## Minimum temperature for the removal of a condensed halide

A condensed halide on a metal surface has a vapour pressure that is fixed by its temperature. We derive the lowest temperature at which this vapour pressure reaches a required value $p^*$. We then determine $p^*$ from the condition that a film of given thickness be removed in a given time.

### Premises and conventions

The process considered is

$$
\mathrm{MX}_z(\mathrm c)\;\longrightarrow\;\mathrm{MX}_z(\mathrm g), \tag{1}
$$

where M is a metal, X is a halogen, and c and g denote the condensed phase and the gas. The word vaporisation stands for sublimation when the halide is solid and for evaporation when it is liquid. The thermodynamic part of the derivation rests on four premises.

1. The halide is a single pure phase. Its chemical potential depends on temperature and is taken to be independent of the film thickness and of the total pressure. The metal beneath is an inert support, which neither forms nor consumes halide during the removal.
2. The halide vaporises into a single molecular species of the same composition, so that one formula unit of the film gives one molecule of gas, as written in (1).
3. The gas is an ideal mixture and has the same temperature $T$ as the film.
4. The standard enthalpy of vaporisation $\Delta H$ and the standard entropy of vaporisation $\Delta S$ are positive and constant over the temperature range considered.

Enthalpies, entropies and chemical potentials are molar quantities, and $\Delta$ means the value for the gas minus the value for the condensed phase. The standard state of the gas is the pure ideal gas at the pressure $p^\circ$, for which we take 100 kPa. The standard state of the halide film is the pure condensed phase. The symbol $p$ denotes the partial pressure of the halide molecules at the surface, as distinct from the total pressure of the gas. The gas constant is $R=N_Ak_B$, with $N_A$ the Avogadro constant and $k_B$ the Boltzmann constant.

The two constancy conditions in premise 4 are not independent. At constant pressure each phase obeys $dH=C_p\,dT$ and $dS=C_p\,dT/T$, where $C_p$ is its molar heat capacity. Subtracting the relations for the two phases gives Kirchhoff's relations,

$$
\frac{d\,\Delta H}{dT}=\Delta C_p,\qquad \frac{d\,\Delta S}{dT}=\frac{\Delta C_p}{T}. \tag{2}
$$

A constant $\Delta H$ therefore means $\Delta C_p=0$, and this in turn makes $\Delta S$ constant.

### Driving force and vapour pressure

At fixed temperature the chemical potential of a pure substance changes with pressure at a rate equal to its molar volume, which is $RT/p$ for an ideal gas. Integration from the standard pressure gives

$$
\mu_g(T,p)=\mu_g^\circ(T)+\int_{p^\circ}^{p}\frac{RT}{p'}\,dp'=\mu_g^\circ(T)+RT\ln\frac{p}{p^\circ}. \tag{3}
$$

In an ideal mixture each component has the chemical potential that it would have alone at its partial pressure. By premise 3, equation (3) thus applies to the halide vapour in the presence of other gases. By premise 1 the chemical potential of the film is its standard value, $\mu_c=\mu_c^\circ(T)$.

The difference of the standard chemical potentials is the standard Gibbs energy of vaporisation, $\mu_g^\circ-\mu_c^\circ=\Delta H-T\Delta S$. The difference of the actual chemical potentials is then

$$
\Delta\mu(T,p)=\mu_g-\mu_c=\Delta H-T\Delta S+RT\ln\frac{p}{p^\circ}. \tag{4}
$$

Let an amount $d\xi$ of halide pass from the film to the gas at fixed temperature and total pressure. By premise 2 the gas gains as many moles as the film loses, so the Gibbs energy changes by $dG=\Delta\mu\,d\xi$. The second law requires $dG<0$ for a spontaneous change under these conditions. The film therefore vaporises when $\Delta\mu<0$, grows by condensation when $\Delta\mu>0$, and coexists with the vapour when $\Delta\mu=0$.

The pressure at coexistence is the equilibrium vapour pressure $p_{\rm eq}$. Setting (4) equal to zero and dividing by $RT$ gives

$$
\ln\frac{p_{\rm eq}}{p^\circ}=\frac{\Delta S}{R}-\frac{\Delta H}{RT},
\qquad\text{or}\qquad
p_{\rm eq}(T)=p^\circ\exp\!\left(\frac{\Delta S}{R}-\frac{\Delta H}{RT}\right). \tag{5}
$$

Using (5) to eliminate $\Delta H-T\Delta S$ from (4), we obtain

$$
\Delta\mu=RT\ln\frac{p}{p_{\rm eq}(T)}. \tag{6}
$$

The direction of (1) is thus decided by a comparison of two pressures: the film vaporises when $p<p_{\rm eq}(T)$. The partial pressures of the other gases do not appear in this condition.

Differentiation of (5) gives the Clausius–Clapeyron equation for an ideal vapour,

$$
\frac{d\ln p_{\rm eq}}{dT}=\frac{\Delta H}{RT^2}. \tag{7}
$$

Since $\Delta H>0$, the vapour pressure rises strictly with temperature. As a function on $0<T<\infty$, expression (5) runs from zero up to the bound $p_\infty=p^\circ\exp(\Delta S/R)$, and it takes each value between these limits once.

### The threshold temperature

Let a required pressure $p^*>0$ be given, and let the criterion for removal be

$$
p_{\rm eq}(T)\ge p^*. \tag{8}
$$

The logarithm is an increasing function, so we may take it on both sides without changing the sense of the inequality. With (5), criterion (8) becomes

$$
\frac{\Delta S}{R}-\frac{\Delta H}{RT}\ge\ln\frac{p^*}{p^\circ}.
$$

Multiplying by $R$ and collecting the terms that do not contain $T$ gives

$$
\frac{\Delta H}{T}\le\Delta S^*,\qquad
\Delta S^*\equiv\Delta S-R\ln\frac{p^*}{p^\circ}=R\ln\frac{p_\infty}{p^*}. \tag{9}
$$

The left side of this inequality is positive. If $p^*\ge p_\infty$, then $\Delta S^*\le0$ and no temperature satisfies the criterion. If $p^*<p_\infty$, then $\Delta S^*>0$, and multiplication by the positive quantity $T/\Delta S^*$ turns (9) into $T\ge T^*$, where

$$
\boxed{\,T^*(p^*)=\frac{\Delta H}{\Delta S-R\ln(p^*/p^\circ)}\,} \tag{10}
$$

This is the minimum temperature for removal. At $T^*$ the vapour pressure equals $p^*$, and at higher temperatures it exceeds $p^*$. The result holds under premises 1 to 4, provided that $p^*<p_\infty$ and that $T^*$ lies in the temperature range for which those premises are adopted. Because $\Delta S>0$, any $p^*\le p^\circ$ meets the first proviso.

The denominator of (10) has a direct meaning. Differentiating (4) at fixed pressure gives $-\partial\Delta\mu/\partial T=\Delta S-R\ln(p/p^\circ)$, so $\Delta S^*$ is the entropy gained when a mole of halide passes into a vapour of pressure $p^*$. The enthalpy of this transfer is $\Delta H$ at any pressure, since the enthalpy of an ideal gas does not depend on pressure. Equation (10) states that at the threshold the entropy term $T^*\Delta S^*$ balances the enthalpy $\Delta H$.

The threshold does not depend on the choice of standard pressure. If $p^\circ$ is replaced by $\tilde p^\circ$, the standard entropy becomes $\Delta\tilde S=\Delta S-R\ln(\tilde p^\circ/p^\circ)$, while $\Delta H$ is unchanged. Then

$$
\Delta\tilde S-R\ln\frac{p^*}{\tilde p^\circ}=\Delta S-R\ln\frac{p^*}{p^\circ},
$$

and (10) returns the same temperature. The value of $\Delta S$ inserted in (10) must accordingly refer to the same standard pressure as the one in the logarithm.

### Dependence on the required pressure

The denominator of (10) has the derivative $-R$ with respect to $\ln p^*$. Hence

$$
\frac{dT^*}{d\ln p^*}=\frac{R\,\Delta H}{(\Delta S^*)^2}=\frac{RT^{*2}}{\Delta H}>0. \tag{11}
$$

A lower required pressure gives a lower removal temperature. The more dilute vapour has the larger entropy, so a lower temperature suffices to balance the same enthalpy.

For a finite change, take the reciprocal of (10), which is linear in $\ln p^*$. If $T_1^*$ and $T_2^*$ belong to the pressures $p_1^*$ and $p_2^*$, the entropy cancels in the difference:

$$
\frac{1}{T_2^*}-\frac{1}{T_1^*}=\frac{R}{\Delta H}\ln\frac{p_1^*}{p_2^*}. \tag{12}
$$

Let the pressure be reduced by a factor $f>1$, so that $p_2^*=p_1^*/f$. With the abbreviation $y=RT_1^*\ln f/\Delta H$, equation (12) gives $T_2^*=T_1^*/(1+y)$, and the threshold falls by

$$
T_1^*-T_2^*=T_1^*\,\frac{y}{1+y}=\frac{RT_1^{*2}\ln f}{\Delta H+RT_1^*\ln f}. \tag{13}
$$

Both $T_1^*$ and $y/(1+y)$ decrease when $T_1^*$ decreases. Successive reductions of the pressure by the same factor therefore lower the threshold by successively smaller amounts.

### The pressure required by a removal time

Suppose that the surroundings maintain a constant halide partial pressure $p_b$ at the surface, which we call the back pressure. By (6), the choice $p^*=p_b$ makes (10) the boundary between growth of the film and its removal. At this boundary the driving force vanishes. Moreover, $T^*(p_b)$ tends to zero as $p_b\to0$, so the sign of the driving force sets no positive minimum temperature for removal into a vacuum. To impose a finite removal time we need the rate of (1), and for this we add two premises.

5. The halide molecules arriving at the surface have a Maxwell distribution at the temperature $T$. A constant fraction $\alpha$ of them condenses, with $0<\alpha\le1$. The flux that the film emits depends on its temperature and is independent of the back pressure.
6. The film is planar and uniform. It has the initial thickness $L$ and contains $n$ formula units per unit volume, and it is held at constant temperature during the removal.

A vapour of pressure $p$ contains $p/k_BT$ molecules per unit volume. Let $m$ be the molecular mass and $v$ the velocity component directed towards the surface. The number of molecules striking unit area in unit time is the number density times the integral of $v$ over the positive half of its distribution:

$$
\Phi(p)=\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv .
$$

The integral of $v\,e^{-mv^2/2k_BT}$ over this range is $k_BT/m$, so that

$$
\Phi(p)=\frac{p}{\sqrt{2\pi mk_BT}}. \tag{14}
$$

At equilibrium the film neither grows nor shrinks, and the emitted flux equals the condensing flux $\alpha\Phi(p_{\rm eq})$. By premise 5 the emitted flux keeps this value when the pressure at the surface is $p_b$, while the condensing flux becomes $\alpha\Phi(p_b)$. The net flux leaving the film is the difference,

$$
J(T)=\frac{\alpha\,[\,p_{\rm eq}(T)-p_b\,]}{\sqrt{2\pi mk_BT}}. \tag{15}
$$

This is the Hertz–Knudsen equation. Its sign agrees with the direction found from (6).

The film holds $nL$ formula units per unit area, and by premises 1 and 6 the flux does not change as the film thins. For $J>0$ the film is therefore gone after the time

$$
t_c=\frac{nL}{J(T)}. \tag{16}
$$

We require $t_c\le\tau$, where $\tau$ is the time allowed. This is the condition $J\ge nL/\tau$. Solving it for $p_{\rm eq}$ with (15) gives a criterion of the form (8), with

$$
p^*(T)=p_b+\frac{nL}{\alpha\tau}\sqrt{2\pi mk_BT}. \tag{17}
$$

The first term balances the condensation from the surrounding vapour. The second is the excess pressure that carries the film away in the time $\tau$.

The required pressure now depends on temperature, so we must check that the criterion still defines a threshold. Differentiating (15) and using (7) gives

$$
\frac{dJ}{dT}=\frac{\alpha}{T\sqrt{2\pi mk_BT}}\left[\left(\frac{\Delta H}{RT}-\frac12\right)p_{\rm eq}+\frac{p_b}{2}\right]. \tag{18}
$$

The bracket is positive for $T<2\Delta H/R$, and we restrict the temperature to this range. There $J$ increases strictly, and the equation $J=nL/\tau$ has at most one root. When the root exists we call it $T_\tau$. The film is cleared within the time allowed for $T\ge T_\tau$, and it is not cleared for $T<T_\tau$.

At the root, $p_{\rm eq}(T_\tau)=p^*(T_\tau)$. Equation (10) therefore applies with the required pressure evaluated at the threshold itself:

$$
T_\tau=F(T_\tau),\qquad F(T)=\frac{\Delta H}{\Delta S-R\ln[\,p^*(T)/p^\circ]}. \tag{19}
$$

For $p_b>0$ we have $p^*(T_\tau)>p_b$, and (11) shows that $T_\tau$ lies above the equilibrium boundary $T^*(p_b)$.

Equation (19) can be solved by the iteration $T_{(k+1)}=F(T_{(k)})$. From (17), $d\ln p^*/dT=(1-p_b/p^*)/2T$. The chain rule and (11) then give the slope of $F$ at the fixed point:

$$
q=F'(T_\tau)=\frac{RT_\tau}{2\Delta H}\left(1-\frac{p_b}{p^*(T_\tau)}\right). \tag{20}
$$

In the range $T_\tau<2\Delta H/R$ this slope lies between 0 and 1. The iteration thus converges from starting values sufficiently near $T_\tau$, and in the limit each step multiplies the remaining error by $q$.

For removal into a vacuum, $p_b=0$, the quantities $n$, $L$, $\alpha$ and $\tau$ enter through the single combination $B=nL/\alpha\tau$. The threshold condition is $p_{\rm eq}(T_\tau)=B\sqrt{2\pi mk_BT_\tau}$. Its logarithmic differential is

$$
\frac{\Delta H}{RT_\tau^2}\,dT_\tau=d\ln B+\frac{dT_\tau}{2T_\tau},
$$

from which

$$
\frac{dT_\tau}{d\ln B}=\frac{RT_\tau^2}{\Delta H-RT_\tau/2}>0. \tag{21}
$$

A thinner film, a longer time or a larger condensation coefficient lowers the removal temperature. Since $\alpha\le1$, the value computed with $\alpha=1$ is a lower bound on $T_\tau$ for a given film and a given time. Equations (15) to (21) rest on all six premises.

### Dependence on the thermodynamic parameters

At fixed $p^*$, small changes of the enthalpy and entropy shift the threshold by an amount that follows from the logarithmic differential of (10):

$$
\frac{\delta T^*}{T^*}=\frac{\delta(\Delta H)}{\Delta H}-\frac{\delta(\Delta S)}{\Delta S^*}. \tag{22}
$$

Since $T^*$ is proportional to $\Delta H$, the enthalpy term also holds for a finite change of $\Delta H$ at fixed $\Delta S$.

To find the effect of relaxing premise 4, let $\Delta C_p$ be a nonzero constant, and let $\Delta H$ and $\Delta S$ denote the values at a reference temperature $T_r$. Integration of (2) adds $\Delta C_p(T-T_r)$ to the enthalpy and $\Delta C_p\ln(T/T_r)$ to the entropy. The driving force (4) then acquires the additional term

$$
g(T)=\Delta C_p\left[T-T_r-T\ln\frac{T}{T_r}\right], \tag{23}
$$

and the threshold condition becomes $\Delta H-T\Delta S^*+g(T)=0$. Put $T=T^*+\delta T$, with $T^*$ given by (10). The terms $\Delta H-T^*\Delta S^*$ cancel, and the difference $g(T^*+\delta T)-g(T^*)$ is of second order in $\Delta C_p$. To first order,

$$
\delta T=\frac{g(T^*)}{\Delta S^*}. \tag{24}
$$

The bracket in (23) vanishes at $T_r$ and has the derivative $-\ln(T/T_r)$, which is positive below $T_r$ and negative above it. The bracket is therefore negative on both sides of $T_r$. A negative $\Delta C_p$ raises the threshold and a positive one lowers it, whether $T^*$ lies above or below the reference temperature.

### Numerical illustration: a model NiCl₂ residue on a nickel electrode

Consider a solid residue of NiCl₂ on a nickel electrode, described by a model that obeys premises 1 to 6. The electrode is the inert support of premise 1, so no property of the metal enters. Atomic masses of 58.69 amu for Ni and 35.45 amu for Cl give a molecular mass of 129.59 amu.

We assume a vaporisation enthalpy of 220 kJ/mol, a standard vaporisation entropy of 180 J/(mol K), a density of 1.6 × 10²² formula units per cm³ and a condensation coefficient of 1. These are assumed parameters, and the temperatures below are those of the model, not measured properties of nickel chloride.

Equations (9) and (10) give the following thresholds for required pressures spaced by two decades.

| $p^*$ (Pa) | $\Delta S^*$ (J/(mol K)) | $T^*$ (K) | Fall from preceding row (K) |
|---|---|---|---|
| 100000 | 180.0 | 1222.2 | – |
| 1000 | 218.3 | 1007.8 | 214.4 |
| 10 | 256.6 | 857.4 | 150.4 |
| 0.1 | 294.9 | 746.1 | 111.3 |
| 0.001 | 333.2 | 660.3 | 85.7 |

The first row has $p^*=p^\circ$, for which the threshold is $\Delta H/\Delta S$. The threshold falls from row to row, and the steps shrink as (13) requires.

Now let a residue 10 nm thick be removed into a vacuum within 60 s. The net flux must be at least $nL/\tau$, which is 2.67 × 10¹⁴ molecules per cm² per second. Starting from the first row of the table, three steps of the iteration of (19) give 645.69 K, 640.71 K and 640.65 K. The fixed point $T_\tau$ is 640.64 K, which lies within the range $T<2\Delta H/R$, and the convergence factor (20) is 0.0121. The required pressure (17) at this temperature is 2.92 × 10⁻⁴ Pa.

At a temperature 50 K below $T_\tau$, equation (16) gives a clearing time of 1900 s. If instead the condensation coefficient is assumed to be 0.1, the required pressure rises, and removal within the time allowed needs 679 K.

The dependence on the thermodynamic parameters is evaluated at the fixed required pressure of 2.92 × 10⁻⁴ Pa. An assumed increase of the enthalpy by 10 kJ/mol raises the threshold by 29.1 K, according to (22). An assumed $\Delta C_p$ of −20 J/(mol K), with an assumed reference temperature of 1000 K, raises it by 4.3 K according to (24). Numerical solution of the threshold condition with the full term (23) gives a rise of 4.2 K.

Finally, return to the original parameters and let the halide back pressure be 0.01 Pa. This exceeds the vapour pressure at the vacuum threshold, so at 641 K the residue now grows. By (10), growth changes to removal at 700.6 K. By (19), removal within 60 s requires 701.2 K, and at that temperature the back pressure makes up 97.0 percent of $p^*$. Reducing the halide back pressure from 0.01 Pa to zero thus lowers the minimum removal temperature of the model residue by 60.5 K.

The back pressure $p_b$ is varied in the figure, which shows the threshold $T_\tau$ of (19) for removing 10 nm within 60 s, with condensation coefficients of 1 and 0.1, together with the boundary $T^*(p_b)$ below which the film grows. At high back pressure both thresholds approach this boundary, so equilibrium sets the removal temperature and $\alpha$ hardly matters. Once $p_b$ is well below the pressure required in a vacuum, 2.92 × 10⁻⁴ Pa for $\alpha$ = 1, the rate of vaporisation sets the limit, and the curves level off at 641 K and 679 K, respectively.

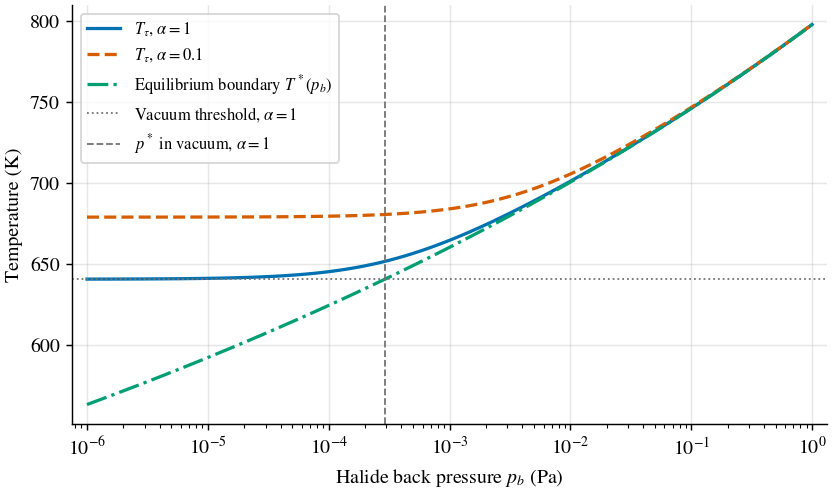

